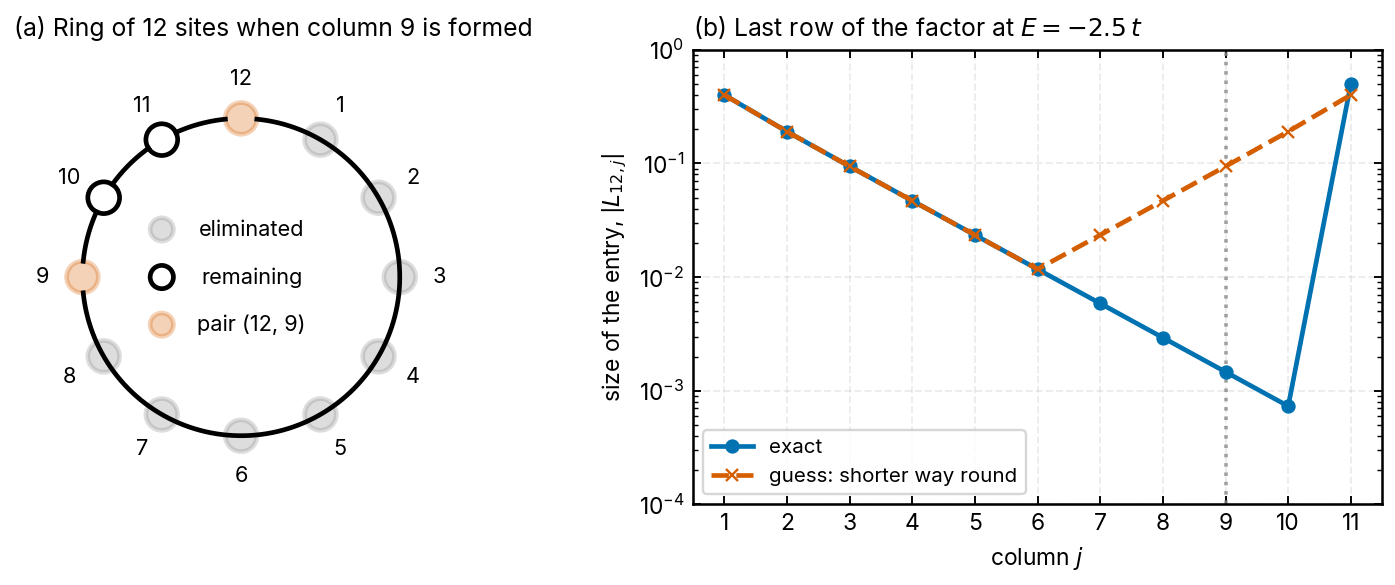

A figure like this pairs a map with a measurement. The map shows which sites can be connected at one stage of a matrix factorization; the plot shows how strong the connections are. Together they explain why a matrix entry can appear between two sites that share no bond.

The model is a ring with hopping $-t$ and zero site energies. Its Hamiltonian $H$ enters through $A=H-E$, which is factorized as $A=LDL^T$, with $L$ lower triangular with ones on its diagonal, and $D$ diagonal. In units of $t$, $A$ has 2.5 on the diagonal and $-1$ for each bond.

**1. Find the open route.** In panel (a), start at site 12 and try to reach site 9 by stepping only on grey sites. One direction works. Eliminating a site folds its effect into the couplings between those left, so the grey arc acts as a link between 12 and 9. The white sites are still in the matrix with their own bonds, so nothing has yet been passed through them.

Now try 11 to 9. Both neighbours of 11 are still present, so no grey route even begins, and $L_{11,9}$ is exactly zero. The shorter distance doesn't help.

**2. Turn the slope into a cost per hop.** On the logarithmic axis of panel (b), a straight line means a constant factor per column. The blue curve falls from about 0.09 at column 3 to about 0.0007 at column 10. That is a factor of roughly 130 in seven steps, and $2^7=128$: each extra hop halves the entry. The decay occurs because $E=-2.5\,t$ lies below the ring's lowest level, $-2t$.

**3. Test the route on the dotted line.** Count the hops from 12 to 9 in panel (a): three through the white sites, nine through the grey ones. Six extra halvings make a factor of $2^6=64$, a little under two decades. Compare this with the vertical gap between the orange cross and the blue dot at column 9. The blue dot has paid for the long way round.

**4. Read the ends separately.** Columns 1 and 11 both belong to direct neighbours of site 12, which is why blue shoots up at the right. Yet its two end points differ in height. Each entry is a coupling divided by a pivot, the diagonal value at the moment that column is formed. For column 1 the pivot is the original 2.5. After that, eliminating a neighbour with pivot $d$ lowers the next diagonal value to $2.5-1/d$, which settles at $d=2$, since $2.5-\tfrac12=2$. With the coupling still almost exactly 1 in size, the inverses of these two pivots give the heights of the blue end points.

So the map decides whether an entry can exist, the hop count sets its decay, and the pivot records what elimination has done to the site itself.